**The line under comment.** One mode of a silicon nitride membrane in an optical cavity is damped by velocity feedback of gain $g\ge 0$, and its displacement is read by a sensor with white noise. Its mode temperature is

$$T_{\rm mode}=\frac{T+Bg^2}{1+g},\qquad B=\frac{k\omega_0S_n}{4k_BQ},$$

and the minimum over $g$ is

$$T_{\min}=2B\left(\sqrt{1+T/B}-1\right)\quad\text{at}\quad g_*=\sqrt{1+T/B}-1 .$$

**At "velocity feedback".** The mode has effective mass $m$, stiffness $k=m\omega_0^2$ and damping rate $\gamma=\omega_0/Q$. The cavity readout delivers $y=x+n$, where $n$ is the sensor noise. The actuator applies the force $-gm\gamma\,\dot y$. It acts on the reading, not on the true displacement $x$, so

$$m\ddot x+m(1+g)\gamma\,\dot x+kx=F-gm\gamma\,\dot n .$$

The gain is thus the added damping in units of the natural damping. The noise enters with the same factor $g$, through its derivative.

**At "$S_n$".** Spectra are one-sided and per hertz: $\langle n^2\rangle$ in a band is $\int S_n\,df$ over positive frequencies. In this convention the thermal force has $S_F=4k_BTm\gamma$, by the fluctuation–dissipation theorem for classical viscous damping. If the sensor noise is quoted as a two-sided density $S_n^{(2)}=S_n/2$, then $B=k\omega_0S_n^{(2)}/(2k_BQ)$.

**At "mode temperature".** The definition is $T_{\rm mode}=k\langle x^2\rangle/k_B$, with the true displacement $x$. At $g=0$ it returns the bath temperature $T$.

## First route: integrate the spectrum

**At "the spectrum".** With time dependence $e^{i\omega t}$, and with $F$ and $n$ uncorrelated, the equation of motion gives

$$S_x(\omega)=\frac{4k_BTm\gamma+g^2m^2\gamma^2\omega^2S_n}{m^2\left[(\omega_0^2-\omega^2)^2+(1+g)^2\gamma^2\omega^2\right]} .$$

Insert this in $\langle x^2\rangle=\int_0^\infty S_x\,d\omega/2\pi$ and set $u=\omega/\omega_0$, $d=(1+g)/Q$:

$$T_{\rm mode}=\frac{2}{\pi Q}\int_0^\infty\frac{T+Bg^2u^2}{(1-u^2)^2+d^2u^2}\,du .$$

The constant $B$ collects the factors of the sensor term.

**At "the integral".** Two integrals are needed:

$$I_0=\int_0^\infty\frac{du}{(1-u^2)^2+d^2u^2},\qquad I_2=\int_0^\infty\frac{u^2\,du}{(1-u^2)^2+d^2u^2}.$$

The substitution $u\to1/u$ turns $I_0$ into $I_2$, so they are equal. In their sum, divide numerator and denominator by $u^2$ and put $v=u-1/u$, which runs from $-\infty$ to $\infty$:

$$I_0+I_2=\int_0^\infty\frac{1+u^{-2}}{(u-u^{-1})^2+d^2}\,du=\int_{-\infty}^{\infty}\frac{dv}{v^2+d^2}=\frac{\pi}{d}.$$

Hence $I_0=I_2=\pi/(2d)$ for every $d>0$. No narrow-resonance approximation has been made. Since $2/(\pi Q)\cdot\pi/(2d)=1/(1+g)$, the formula for $T_{\rm mode}$ follows.

**At "why not the kinetic energy".** The sensor part of $\langle\dot x^2\rangle$ carries $u^4$ in the numerator. Its integrand tends to 1 as $u\to\infty$, so the integral diverges. For white noise and an ideal differentiator, the displacement therefore defines a finite mode temperature and the velocity does not.

**At "the minimum".** Differentiation gives

$$\frac{dT_{\rm mode}}{dg}=\frac{Bg^2+2Bg-T}{(1+g)^2}.$$

For $g\ge0$ the numerator rises from $-T$ through one zero, at $g_*=\sqrt{1+T/B}-1$. This is the global minimum. There $T=Bg_*^2+2Bg_*$, and insertion gives

$$T_{\min}=\frac{2Bg_*^2+2Bg_*}{1+g_*}=2Bg_* ,$$

which is the stated result.

## Second route: balance the covariances

**At "the derivative of white noise".** Start again from the equation of motion and write $\Gamma=(1+g)\gamma$. The term $\dot n$ is removed by the variable $p=\dot x+g\gamma n$:

$$\dot x=p-g\gamma n,\qquad \dot p=-\omega_0^2x-\Gamma p+\Gamma g\gamma n+F/m .$$

Both equations now contain white noise with constant coefficients, and no derivative of it.

**At "the noise strengths".** A one-sided density $S$ corresponds to the correlation function $(S/2)\,\delta(\tau)$. Define $a=g^2\gamma^2S_n/2$ and $q=2k_BT\gamma/m$. The noise terms then feed $\langle x^2\rangle$ at rate $a$, $\langle xp\rangle$ at rate $-\Gamma a$, and $\langle p^2\rangle$ at rate $\Gamma^2a+q$. The negative cross term arises because the same $n$ drives both equations with opposite signs.

**At "steady state".** For $\Gamma>0$ the covariances settle, and their rates of change vanish:

$$0=2\langle xp\rangle+a,$$
$$0=\langle p^2\rangle-\omega_0^2\langle x^2\rangle-\Gamma\langle xp\rangle-\Gamma a,$$
$$0=-2\omega_0^2\langle xp\rangle-2\Gamma\langle p^2\rangle+\Gamma^2a+q .$$

The first equation gives $\langle xp\rangle=-a/2$. The third then gives $\langle p^2\rangle=(\omega_0^2a+\Gamma^2a+q)/(2\Gamma)$. The second becomes $\omega_0^2\langle x^2\rangle=\langle p^2\rangle-\Gamma a/2$, so

$$\langle x^2\rangle=\frac{a}{2\Gamma}+\frac{q}{2\Gamma\omega_0^2}=\frac{g^2\gamma S_n}{4(1+g)}+\frac{k_BT}{k(1+g)} .$$

Multiplication by $k/k_B$ gives $T_{\rm mode}=(T+Bg^2)/(1+g)$.

**At "the minimum", without calculus.** Let $s=1+g$. Then

$$T_{\rm mode}=\frac{T+B}{s}+Bs-2B\ \ge\ 2\sqrt{B(T+B)}-2B ,$$

by the inequality of arithmetic and geometric means. Equality holds when the first two terms are equal, at $s=\sqrt{1+T/B}$. This is the same minimum at the same gain.

## What each route assumes

**Both routes.** They assume one linear mode with viscous damping, a classical thermal force, sensor noise uncorrelated with that force, and a differentiator and actuator without delay or added noise. The cavity light exerts no force noise and no optical spring. Neither route needs Gaussian noise or a large $Q$.

**The first route** assumes a stationary state and the Wiener–Khinchin theorem. Its expression for $S_x$ also holds when $S_n$ depends on frequency. Whiteness enters when $S_n$ is taken out of the integral.

**The second route** assumes delta-correlated noise from the start, because the covariance rates rest on it. It needs no spectral integral, and its rate equations, before they are set to zero, also describe the approach to the steady state.

## Reading the result

**At "in numbers".** Take a model membrane mode in a bath at 300 K, with assumed frequency 10⁶ Hz, effective mass 10⁻¹¹ kg, quality factor 10⁶ and sensor noise $S_n=$ 10⁻³² m²/Hz. Then:

| Quantity | Value |
|---|---|
| $B$ | 4.49 × 10⁻⁷ K |
| $g_*$ | 2.58 × 10⁴ |
| $T_{\min}$ | 0.0232 K |
| $T_{\rm mode}$ at gain $2g_*$ | 0.0290 K |
| $k_BT_{\min}/(\hbar\omega_0)$ | 484 |

Doubling the optimum gain heats the mode. The last row exceeds 100, so the thermal energy at the minimum lies above the quantum $\hbar\omega_0$, in line with the classical premise.

**At "the two contributions balance".** At the optimum the sensor contributes $Bg_*^2/(1+g_*)$ and the bath $T/(1+g_*)$. Since $T=Bg_*(g_*+2)$, their ratio is $g_*/(g_*+2)$. It is below 1 at every finite gain and tends to 1 as $B/T\to0$.

**At "the measured spectrum".** The reading $y$ contains $n$ twice: directly, and through the motion that $n$ has driven. The two parts are correlated. In the reading, $n$ is multiplied by

$$\frac{\omega_0^2-\omega^2+i\omega\gamma}{\omega_0^2-\omega^2+i\omega(1+g)\gamma} .$$

Take the spectrum of $y$, subtract the flat background $S_n$, and integrate as in the first route. The area, converted to a temperature, is

$$T_{\rm loop}=\frac{T-Bg(g+2)}{1+g}=T_{\rm mode}-2Bg .$$

At $g_*$ this apparent temperature is zero, while the true one is $2Bg_*=T_{\min}$. Beyond $g_*$ it is negative. The true mode temperature is recovered by adding $2Bg$ to the in-loop value.

Gain $g$ is varied in the plot of $T_{\rm mode}$ and $T_{\rm loop}$ for the model membrane mode, with the bath at 300 K, frequency 10⁶ Hz, effective mass 10⁻¹¹ kg, quality factor 10⁶ and sensor noise 10⁻³² m²/Hz held fixed. The true temperature has its minimum at $g_*$, where the in-loop temperature crosses zero. At higher gain the true temperature rises while the in-loop one keeps falling.

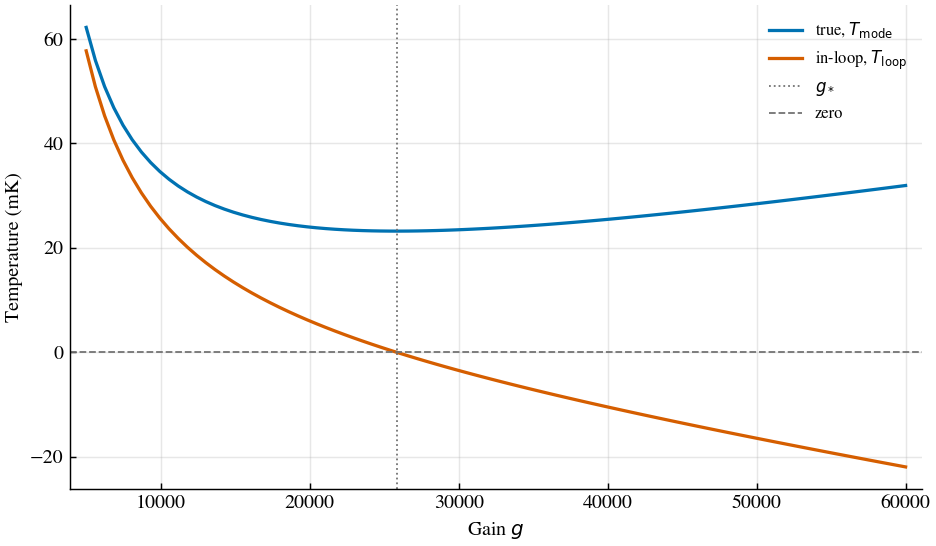

